Dear colleague,

Your Si–Ge miscibility question has one energy scale. Let c be the Ge site fraction, Ω > 0 the interaction energy per site and k Boltzmann's constant. With random mixing, and with gradient energy and coherency strain omitted, the free energy per site is

f(c) = Ωc(1−c) + kT[c ln c + (1−c) ln(1−c)].

DIMENSIONAL ANALYSIS

Ω, kT and c form two dimensionless groups, c and kT/Ω. The chemical spinodal f″ = 0, or c(1−c)f″ = kT − 2c(1−c)Ω = 0, gives

kT_s(c) = 2c(1−c)Ω.

T_s has its maximum Tc at c = 1/2, with kTc = Ω/2. Since f(c) = f(1−c), the common tangent is horizontal, and f′ = 0 gives the binodal

ln[c/(1−c)] = Ω(2c−1)/(kT).

Put t = T/Tc and m = |2c−1|, twice the half-width in c. Then

spinodal: t = 1 − m²
binodal: t = m/artanh m.

TEMPERATURE

Near Tc, let τ = 1 − t. The spinodal has m_s = √τ. On the binodal, artanh m/m = 1 + m²/3 + m⁴/5 + … = 1/(1−τ), so m_b² = 3τ(1 − 4τ/5 + …). Hence

m_s/m_b = (1/√3)(1 + 2τ/5 + …).

This is the root-three rule with its first correction.

For t → 0, the Ge-poor branches are

c_s = t/4 + (t/4)² + …
c_b = e^(−2/t)[1 + (4/t − 1)e^(−2/t) + …],

so m_s/m_b = 1 − t/2 + …. Define the crossover as the point where the two first-order forms of the ratio meet: (1/√3)[1 + 2(1 − t×)/5] = 1 − t×/2, which gives t× = 0.713.

How does the spinodal-to-binodal width ratio pass from its low-temperature form to the root-three rule? The plot shows the full m_s/m_b against t = T/Tc with the two first-order forms; Ω enters only through Tc, so no other parameter has to be fixed. The full ratio follows 1 − t/2 at small t and approaches 1/√3 along the other form as t → 1, passing slightly above the point where the two forms meet at t× = 0.713.

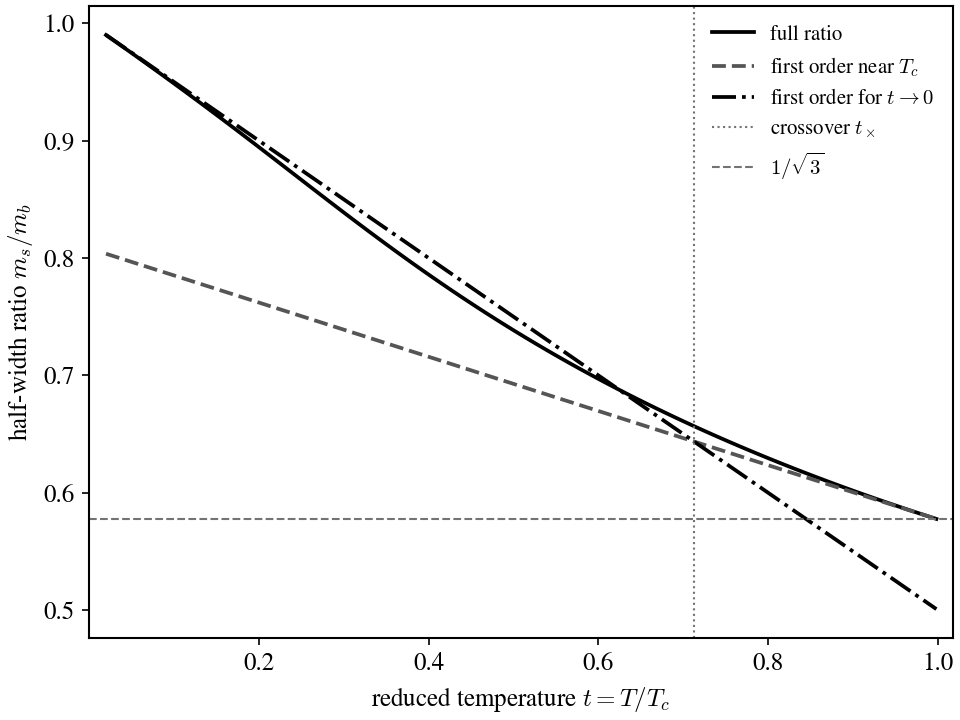

COMPOSITION

For c → 0, with L = ln(1/c),

T_s = 4Tc c(1 − c)
T_b = (2Tc/L)(1 − 2c + c/L + …).

Near c = 1/2,

T_s = Tc(1 − m²)
T_b = Tc[1 − m²/3 − (4/5)(m²/3)² − …].

The leading dilute laws reach Tc at c = 1/4 for the spinodal and c = e^(−2) for the binodal. For the Ge-rich side, exchange c and 1−c.

INTERACTION AND INTERDIFFUSION

Take the flux J = −nM ∂f′/∂x, with constant site density n and model mobility M = D₀c(1−c)/(kT), D₀ > 0. Writing J = −nD ∂c/∂x gives

D/D₀ = 1 − 2c(1−c)Ω/(kT) = 1 − T_s(c)/T.

D is positive above the spinodal, zero on it and negative below. For Ω → 0, D → D₀ with a correction linear in Ω. Large Ω at fixed T is the limit t → 0. Near T_s, D/D₀ ≈ (T − T_s)/T_s; this line meets the high-temperature limit D = D₀ at twice T_s, where D = D₀/2.

NUMBERS FOR THE Si–Ge MODEL

I take an assumed Ω = 30 meV, so these are the model's numbers:

• Tc = 174 K; the ratio crossover lies at 124 K.
• At 165 K the half-widths in c are 0.114 (spinodal) and 0.194 (binodal). Their ratio is 0.590, against 1/√3 = 0.577.
• At 60 K they are 0.405 and 0.497, with ratio 0.815.
• For your anneal at 900 K and c = 1/2, D/D₀ = 0.807. Reaching the spinodal there would require Ω = 155 meV.

The low Tc thus follows directly from the small Ω, and the anneal lies in the single-phase region at every composition.